Dear colleague,

The relative strengths of the P, Q and R lines that start from one level of a symmetric top are squares of the Clebsch–Gordan coefficients for coupling an angular momentum $j$ to angular momentum one. I derive all nine coefficients for you below, signs included, then turn them into Hönl–London factors and evaluate these for a model of CH$_3$F.

## Premises and conventions

I measure angular momenta in units of $\hbar$. Let $\mathbf j$ and $\mathbf s$ be two angular momenta that commute with each other. The first has quantum number $j$, integer or half-integer, and the second has quantum number 1. Their sum is $\mathbf J=\mathbf j+\mathbf s$. I write $|m,\mu\rangle$ for the orthonormal product states, where $m=-j,\dots,j$ is the eigenvalue of $j_z$ and $\mu=0,\pm1$ is that of $s_z$.

The ladder operators $j_\pm=j_x\pm ij_y$ are given real, non-negative matrix elements:

$$
\begin{aligned}
j_+|m,\mu\rangle&=\lambda_j(m)\,|m+1,\mu\rangle,\\
j_-|m,\mu\rangle&=\lambda_j(m-1)\,|m-1,\mu\rangle,\\
\lambda_j(m)&=\sqrt{(j-m)(j+m+1)} .
\end{aligned}\tag{1}
$$

The same rule applies to $s_\pm$, for which both steps carry the factor $\lambda_1(0)=\lambda_1(-1)=\sqrt2$. It applies also to $J_\pm$ acting on the coupled states $|J\,M\rangle$, the normalised eigenstates of $\mathbf J^2$ and $J_z$.

This rule fixes the relative phases within a multiplet and leaves one overall phase for each $J$. I fix that phase by the Condon–Shortley convention: in the top state $|J\,J\rangle$, the product state with $m=j$ has a real, positive coefficient.

Since $J_z=j_z+s_z$, a coupled state contains product states with $m+\mu=M$, of which there are at most three:

$$
|J\,M\rangle=\alpha_M|M-1,+1\rangle+\beta_M|M,0\rangle+\gamma_M|M+1,-1\rangle. \tag{2}
$$

The numbers $\alpha_M,\beta_M,\gamma_M$ are the Clebsch–Gordan coefficients $\langle j\,m\,1\,\mu|J\,M\rangle$ for $\mu=+1,0,-1$ and $m=M-\mu$. I suppress their labels $j$ and $J$. A product state with $|m|>j$ does not exist, and its coefficient is zero.

## Which values of J occur

Take $j\ge1$. There is one product state with $M=j+1$, there are two with $M=j$, and there are three for each $M$ with $|M|\le j-1$. A multiplet $J$ supplies one state to every $M$ from $-J$ to $J$. The number of multiplets with a given $J$ is therefore the number of states with $M=J$ minus the number with $M=J+1$. It follows that $J=j+1$, $j$ and $j-1$ occur once each, and their dimensions add up to that of the product space:

$$
(2j+3)+(2j+1)+(2j-1)=3(2j+1).
$$

For $j=\tfrac12$ the same count gives $J=\tfrac32$ and $\tfrac12$, and for $j=0$ it gives the single value $J=1$. Each formula below is meant for those $j$ for which its multiplet exists.

## The eigenvalue problem

Squaring $\mathbf J=\mathbf j+\mathbf s$ and using $\mathbf s^2=2$ leads to the operator

$$
X\equiv\mathbf J^2-j(j+1)-2=2\,\mathbf j\cdot\mathbf s=2j_zs_z+j_+s_-+j_-s_+ . \tag{3}
$$

The coupled states are its eigenstates, with eigenvalues $x=J(J+1)-j(j+1)-2$. For $J=j+1$, $j$ and $j-1$ these are $x=2j$, $-2$ and $-2(j+1)$, respectively.

For $|M|\le j$, introduce the abbreviations

$$
p=\lambda_j(M-1)=\sqrt{(j+M)(j-M+1)},\qquad q=\lambda_j(M)=\sqrt{(j-M)(j+M+1)} .
$$

The first term of $X$ in (3) is diagonal, with value $2m\mu$. The other two move one unit of projection between $\mathbf j$ and $\mathbf s$. By (1),

$$
\begin{aligned}
X|M-1,+1\rangle&=2(M-1)|M-1,+1\rangle+\sqrt2\,p\,|M,0\rangle,\\
X|M,0\rangle&=\sqrt2\,p\,|M-1,+1\rangle+\sqrt2\,q\,|M+1,-1\rangle,\\
X|M+1,-1\rangle&=\sqrt2\,q\,|M,0\rangle-2(M+1)|M+1,-1\rangle .
\end{aligned}
$$

Insert (2) into $X|J\,M\rangle=x|J\,M\rangle$ and compare the coefficients of the three product states:

$$
\begin{aligned}
(x-2M+2)\,\alpha_M&=\sqrt2\,p\,\beta_M,\\
x\,\beta_M&=\sqrt2\,(p\,\alpha_M+q\,\gamma_M),\\
(x+2M+2)\,\gamma_M&=\sqrt2\,q\,\beta_M .
\end{aligned}\tag{4}
$$

These equations hold at the edges too. At $M=j$ the state $|j+1,-1\rangle$ is missing, and both $q$ and $\gamma_M$ vanish. At $M=-j$ the same is true of $p$ and $\alpha_M$.

The system (4) is real, and each eigenvalue occurs once at fixed $M$, so each solution is real up to a common phase. The Condon–Shortley convention makes the top state real, and $J_-$ has real matrix elements, so all coefficients are real. Normalisation then reads $\alpha_M^2+\beta_M^2+\gamma_M^2=1$.

## Magnitudes of the coefficients with μ = 0

For each $J$, the first and third lines of (4) express $\alpha_M$ and $\gamma_M$ through $\beta_M$, and normalisation determines $\beta_M^2$. Two of the three cases use the identity

$$
(j+M)(j+M+1)+(j-M)(j-M+1)=2(j^2+j+M^2).
$$

**The case $J=j+1$.** With $x=2j$ the left-hand factors are $2(j-M+1)$ and $2(j+M+1)$, both positive for $|M|\le j$. Dividing by them gives

$$
\alpha_M=\sqrt{\frac{j+M}{2(j-M+1)}}\;\beta_M,\qquad
\gamma_M=\sqrt{\frac{j-M}{2(j+M+1)}}\;\beta_M . \tag{5}
$$

Over a common denominator the normalisation condition becomes

$$
1=\beta_M^2\,\frac{2[(j+1)^2-M^2]+2(j^2+j+M^2)}{2(j-M+1)(j+M+1)}
=\beta_M^2\,\frac{(2j+1)(j+1)}{(j-M+1)(j+M+1)} .
$$

**The case $J=j$.** With $x=-2$ the factors are $-2M$ and $2M$. For $M\ne0$,

$$
\alpha_M=-\frac{p}{\sqrt2\,M}\,\beta_M,\qquad
\gamma_M=\frac{q}{\sqrt2\,M}\,\beta_M . \tag{6}
$$

Since $p^2+q^2=2[j(j+1)-M^2]$, normalisation gives

$$
1=\beta_M^2\left(1+\frac{p^2+q^2}{2M^2}\right)=\beta_M^2\,\frac{j(j+1)}{M^2}.
$$

For $M=0$, which requires integer $j\ge1$, we have $p=q=\sqrt{j(j+1)}$. The first line of (4) then forces $\beta_0=0$, and the second gives $\gamma_0=-\alpha_0$, so that $\alpha_0^2=\tfrac12$. Hence

$$
\beta_M^2=\frac{M^2}{j(j+1)},\qquad \alpha_M^2=\frac{p^2}{2j(j+1)}
$$

hold throughout this multiplet, $M=0$ included.

**The case $J=j-1$.** With $x=-2(j+1)$ the factors are $-2(j+M)$ and $-2(j-M)$. Neither vanishes, because here $|M|\le j-1$. Thus

$$
\alpha_M=-\sqrt{\frac{j-M+1}{2(j+M)}}\;\beta_M,\qquad
\gamma_M=-\sqrt{\frac{j+M+1}{2(j-M)}}\;\beta_M , \tag{7}
$$

and normalisation gives

$$
1=\beta_M^2\,\frac{2(j^2-M^2)+2(j^2+j+M^2)}{2(j-M)(j+M)}
=\beta_M^2\,\frac{j(2j+1)}{(j-M)(j+M)} .
$$

## Signs

The eigenvalue problem leaves one sign open for each $J$ and $M$. To carry the convention down from the top state, apply $J_-=j_-+s_-$ to (2). The left side becomes $\lambda_J(M-1)|J,M-1\rangle$, which has its own expansion of the form (2). Comparing the coefficients of $|M-2,+1\rangle$, $|M-1,0\rangle$ and $|M,-1\rangle$, wherever these states exist, gives

$$
\begin{aligned}
\lambda_J(M-1)\,\alpha_{M-1}&=\lambda_j(M-2)\,\alpha_M,\\
\lambda_J(M-1)\,\beta_{M-1}&=\sqrt2\,\alpha_M+\lambda_j(M-1)\,\beta_M,\\
\lambda_J(M-1)\,\gamma_{M-1}&=\sqrt2\,\beta_M+\lambda_j(M)\,\gamma_M .
\end{aligned}\tag{8}
$$

In the first line both $\lambda$ factors are positive for $-j+2\le M\le J$. Consequently $\alpha_M$ keeps one sign from $M=J$ down to $M=-j+1$.

For $J=j+1$ the top state is $|j,+1\rangle$ with coefficient $+1$. No factor in (8) is negative, so no coefficient in this multiplet is negative. In particular $\beta_M>0$ for $|M|\le j$, and the bottom state is $|-j,-1\rangle$ with coefficient $+1$.

For $J=j$ the convention says $\beta_j>0$, and (6) then gives $\alpha_j<0$. Hence $\alpha_M=-p/\sqrt{2j(j+1)}$ for all $M\ge-j+1$, and by (6) $\beta_M$ has the sign of $M$ in that range. For the remaining state, use the second line of (8) at $M=-j+1$. Both of its $\lambda$ factors equal $p$, and dividing by $p$ leaves

$$
\beta_{-j}=\beta_{-j+1}-\frac1{\sqrt{j(j+1)}}=-\frac{j}{\sqrt{j(j+1)}} .
$$

So $\beta_M$ has the sign of $M$ there as well.

For $J=j-1$ the product state with $m=j$ in the top state is $|j,-1\rangle$, so the convention says $\gamma_{j-1}>0$. By (7), $\beta_{j-1}<0$ and $\alpha_{j-1}>0$. The sign of $\alpha_M$ persists to $M=-j+1$, which is the bottom of this multiplet, and (7) makes every $\beta_M$ negative.

For $\mu=0$ we have $M=m$. Combining the magnitudes with these signs gives the central result:

$$
\boxed{
\begin{aligned}
\langle j\,m\,1\,0|j+1\;m\rangle&=\sqrt{\frac{(j-m+1)(j+m+1)}{(2j+1)(j+1)}},\\
\langle j\,m\,1\,0|j\;m\rangle&=\frac{m}{\sqrt{j(j+1)}},\\
\langle j\,m\,1\,0|j-1\;m\rangle&=-\sqrt{\frac{(j-m)(j+m)}{j(2j+1)}} .
\end{aligned}}\tag{9}
$$

## The six coefficients with μ = ±1

The ladder terms of $X$ have already tied the other six coefficients to these three. Substitute (9) into (5), (6) and (7). In each product the factor containing $M$ in the denominator cancels against the same factor in $\beta_M$, and you obtain the following values of $\langle j,M-\mu;1,\mu|J\,M\rangle$.

| $J$ | $\mu=+1$, that is $\alpha_M$ | $\mu=-1$, that is $\gamma_M$ |
|---|---|---|
| $j+1$ | $\sqrt{\dfrac{(j+M)(j+M+1)}{2(j+1)(2j+1)}}$ | $\sqrt{\dfrac{(j-M)(j-M+1)}{2(j+1)(2j+1)}}$ |
| $j$ | $-\sqrt{\dfrac{(j+M)(j-M+1)}{2j(j+1)}}$ | $\sqrt{\dfrac{(j-M)(j+M+1)}{2j(j+1)}}$ |
| $j-1$ | $\sqrt{\dfrac{(j-M)(j-M+1)}{2j(2j+1)}}$ | $\sqrt{\dfrac{(j+M)(j+M+1)}{2j(2j+1)}}$ |

Here $M$ is the total projection. The first row also covers $M=\pm(j+1)$, where it gives 1 for the existing product state and 0 for the missing one. The second row reproduces $\gamma_0=-\alpha_0=1/\sqrt2$ at $M=0$.

If you prefer 3j symbols, they follow from their definition,

$$
\begin{pmatrix}j&1&J\\ m&\mu&-M\end{pmatrix}
=\frac{(-1)^{j-1+M}}{\sqrt{2J+1}}\,\langle j\,m\,1\,\mu|J\,M\rangle .
$$

## Three sum rules

The coupled states form a complete orthonormal basis. Expanding a normalised product state in them gives

$$
\sum_J\langle j\,m\,1\,\mu|J\;m+\mu\rangle^2=1 . \tag{10}
$$

Next, evaluate the expectation value of $X+2=\mathbf J^2-j(j+1)$ in the state $|m,0\rangle$. The diagonal element of $X$ in that state is zero, so the same expansion yields

$$
\sum_J\,[J(J+1)-j(j+1)]\,\langle j\,m\,1\,0|J\,m\rangle^2=2 . \tag{11}
$$

Finally, sum the squares of (9) over $m$ from $-j$ to $j$, using $\sum_m m^2=j(j+1)(2j+1)/3$. The three sums are $(j+1)-j/3$, $(2j+1)/3$ and $j-(j+1)/3$. All three have the form

$$
\sum_m\langle j\,m\,1\,0|J\,m\rangle^2=\frac{2J+1}{3}. \tag{12}
$$

## From the coefficients to Hönl–London factors

I now add the molecular premises. The molecule is a rigid symmetric top in no static field, and its state is a product of a vibrational and a rotational function. The transition is an electric-dipole transition that leaves the nuclear spins unchanged. The lower level has integer angular momentum $j$, with projection $m$ on the laboratory $z$ axis and signed projection $K$ on the figure axis. The upper level has $J$, $M$ and $K'$. The P, Q and R branches are $J=j-1$, $j$ and $j+1$.

For the Euler angles $\Omega=(\phi,\theta,\chi)$ of the molecular frame, define

$$
D^j_{mK}(\Omega)=\langle j\,m|e^{-i\phi j_z}e^{-i\theta j_y}e^{-i\chi j_z}|j\,K\rangle .
$$

By the orthogonality theorem for rotation matrices, these functions are orthogonal under $d\Omega=\sin\theta\,d\phi\,d\theta\,d\chi$, with squared norm $8\pi^2/(2j+1)$. The spherical components of the dipole operator are $d_0=d_z$ and $d_{\pm1}=\mp(d_x\pm id_y)/\sqrt2$, and a prime marks components in the molecular frame. The normalised rotational functions and the laboratory components are then

$$
\psi_{jKm}=\sqrt{\frac{2j+1}{8\pi^2}}\;D^{j*}_{mK},\qquad
d_\tau=\sum_\mu D^{1*}_{\tau\mu}\,d'_\mu . \tag{13}
$$

Let $t_\mu$ be the matrix element of $d'_\mu$ between the upper and lower vibrational states. By the product premise it is independent of the rotational quantum numbers.

A rotation acts on a product state through the product of two $D$ matrices, and on a coupled state through $D^J$. Changing from one basis to the other gives the Clebsch–Gordan series,

$$
D^j_{mK}D^1_{\tau\mu}=\sum_J\langle j\,m\,1\,\tau|J\;m+\tau\rangle\,\langle j\,K\,1\,\mu|J\;K+\mu\rangle\,D^J_{m+\tau,\,K+\mu}.
$$

Take its complex conjugate, multiply by $D^J_{MK'}$ and integrate over $\Omega$. Orthogonality selects one term, with $M=m+\tau$ and $K'=K+\mu$, and supplies the factor $8\pi^2/(2J+1)$. With the normalisation factors in (13), the transition matrix element is

$$
\langle J K' M|d_\tau|j K m\rangle
=t_\mu\sqrt{\frac{2j+1}{2J+1}}\;\langle j\,m\,1\,\tau|J\,M\rangle\,\langle j\,K\,1\,\mu|J\,K'\rangle, \tag{14}
$$

where $\mu=K'-K$. The coupling with angular momentum one thus enters twice, once in each frame.

Define the line strength $S$ as the squared modulus of (14) summed over $m$, $\tau$ and $M$. At fixed $M$, the squares of the first coefficient add to 1, because $|J\,M\rangle$ is normalised. The sum over $M$ then gives $2J+1$, which cancels the denominator:

$$
S=|t_\mu|^2H,\qquad H=(2j+1)\,\langle j\,K\,1\,\mu|J\;K+\mu\rangle^2 . \tag{15}
$$

This $H$ is the Hönl–London factor for one signed $K$ going to one signed $K'$. For a parallel band, $\mu=0$, put $m=K$ in (9). For a perpendicular band, $\mu=\pm1$, put $M=K\pm1$ in the table of the six coefficients. The results are:

| Branch | $H$ for $K'=K$ | $H$ for $K'=K\pm1$ |
|---|---|---|
| P | $\dfrac{j^2-K^2}{j}$ | $\dfrac{(j\mp K)(j\mp K-1)}{2j}$ |
| Q | $\dfrac{(2j+1)K^2}{j(j+1)}$ | $\dfrac{(2j+1)(j\mp K)(j\pm K+1)}{2j(j+1)}$ |
| R | $\dfrac{(j+1)^2-K^2}{j+1}$ | $\dfrac{(j\pm K+1)(j\pm K+2)}{2(j+1)}$ |

The P and Q rows require $j\ge1$. By (10), $H_P+H_Q+H_R=2j+1$ for each $\mu$, so $H/(2j+1)$ is the fraction of the strength that goes into a branch. In a parallel band the Q line vanishes for $K=0$, and the P line vanishes for $|K|=j$.

## A parallel band of a CH₃F model

I model CH$_3$F as a rigid symmetric top with its figure axis along the C–F bond and a vibrational transition moment along that axis. The rotational term values are $Bj(j+1)+(A-B)K^2$, with the same constants $A$ and $B$ in both vibrational states. I assume $B$ = 0.85 cm⁻¹, a band origin $\tilde\nu_0$ = 1000 cm⁻¹ and a transition moment $|t_0|$ = 0.2 D. These are round model parameters, and the line positions and cross sections below belong to the model. Since $K'=K$, the constant $A$ drops out of the line positions:

$$
\tilde\nu_P=\tilde\nu_0-2Bj,\qquad \tilde\nu_Q=\tilde\nu_0,\qquad \tilde\nu_R=\tilde\nu_0+2B(j+1).
$$

Take the lower level $j$ = 5. Its Hönl–London factors depend on none of the assumed parameters:

| $\lvert K\rvert$ | $H_P$ | $H_Q$ | $H_R$ |
|---|---|---|---|
| 0 | 5.000 | 0 | 6.000 |
| 1 | 4.800 | 0.367 | 5.833 |
| 2 | 4.200 | 1.467 | 5.333 |
| 3 | 3.200 | 3.300 | 4.500 |
| 4 | 1.800 | 5.867 | 3.333 |
| 5 | 0 | 9.167 | 1.833 |

Each row adds to $2j+1=11$. As $|K|$ grows, strength passes from P and R into Q, and the Q factor overtakes the R factor between $|K|=3$ and $|K|=4$.

Compared with the P and R factors, which both fall as $|K|$ grows, the Q factor starts lowest, at zero, and ends highest, as the figure shows for the parallel band at $j$ = 5. The points are the values at the allowed integer $|K|$, and the curves are the same formulas with $|K|$ treated as continuous. The Q and R curves cross at $|K|$ = 3.35, and at $|K|=j$, where the P line vanishes, the Q line takes the fraction $j/(j+1)$ of the strength.

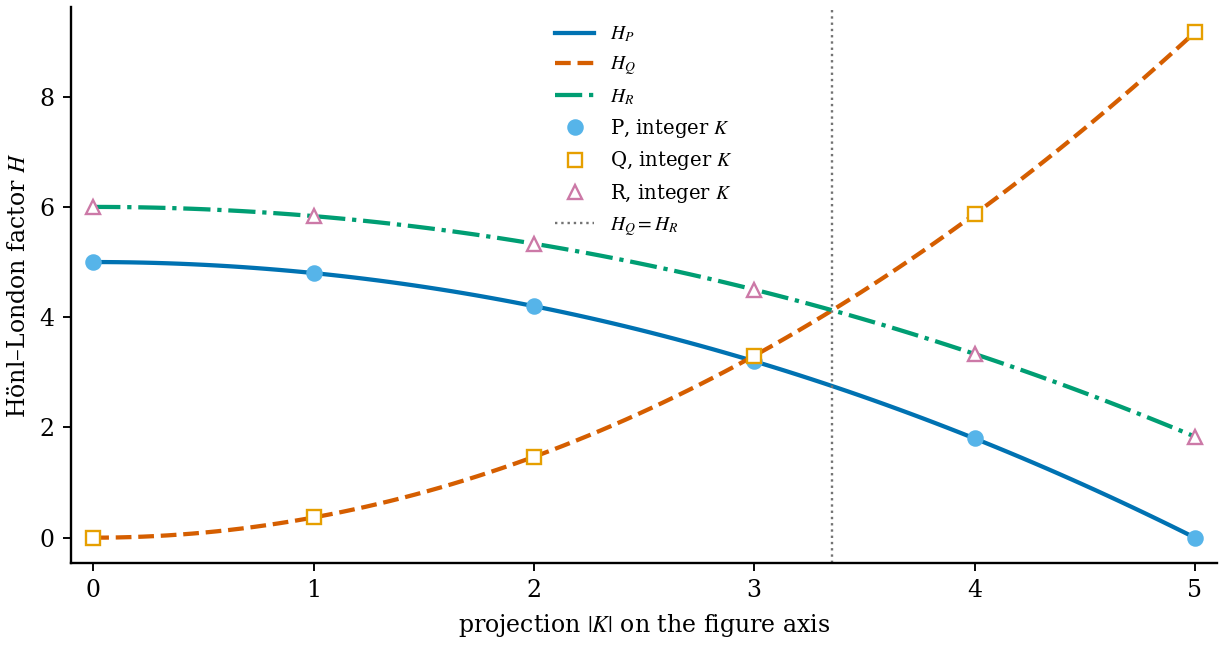

Suppose you prepare the molecules in this level with $|K|$ = 3, with all $m$ equally populated and the upper vibrational state empty. You probe them with light polarised along $z$, weak enough for first-order perturbation theory. Fermi's golden rule gives the absorption cross section of a transition $i\to f$, integrated over wavenumber, as $\pi\tilde\nu\,|\langle f|d_0|i\rangle|^2/(\varepsilon_0\hbar c)$ in SI units. Averaging the square of (14) over the $2j+1$ values of $m$ with the help of (12) gives $|t_0|^2H/[3(2j+1)]$. The integrated cross section per molecule is therefore

$$
I=\frac{\pi\,\tilde\nu\,|t_0|^2}{3\varepsilon_0\hbar c}\,\frac{H}{2j+1}. \tag{16}
$$

The three lines of the model are then:

| Line | $\tilde\nu$ (cm⁻¹) | $H/(2j+1)$ | $I$ (cm per molecule) |
|---|---|---|---|
| P | 991.5 | 0.291 | 4.80 × 10⁻¹⁸ |
| Q | 1000.0 | 0.300 | 4.99 × 10⁻¹⁸ |
| R | 1010.2 | 0.409 | 6.88 × 10⁻¹⁸ |

By (10) and (11), the mean wavenumber weighted with the fractions $H/(2j+1)$ is $\tilde\nu_0+2B$, here 1001.7 cm⁻¹. The three cross sections accordingly add to $\pi|t_0|^2(\tilde\nu_0+2B)/(3\varepsilon_0\hbar c)$, here 1.67 × 10⁻¹⁷ cm, whichever $j$ and $K$ you prepare.

The division among the branches does depend on $K$, and you can invert it. In the ratio of the Q and R areas, each divided by its wavenumber, the transition moment and the number of molecules cancel:

$$
\rho=\frac{I_Q/\tilde\nu_Q}{I_R/\tilde\nu_R}=\frac{(2j+1)K^2}{j\,[(j+1)^2-K^2]},
\qquad
K^2=\frac{\rho\,j\,(j+1)^2}{2j+1+\rho j}.
$$

The lines above have $\rho$ = 0.733, from which you recover $|K|$ = 3, the projection of the prepared level on the figure axis.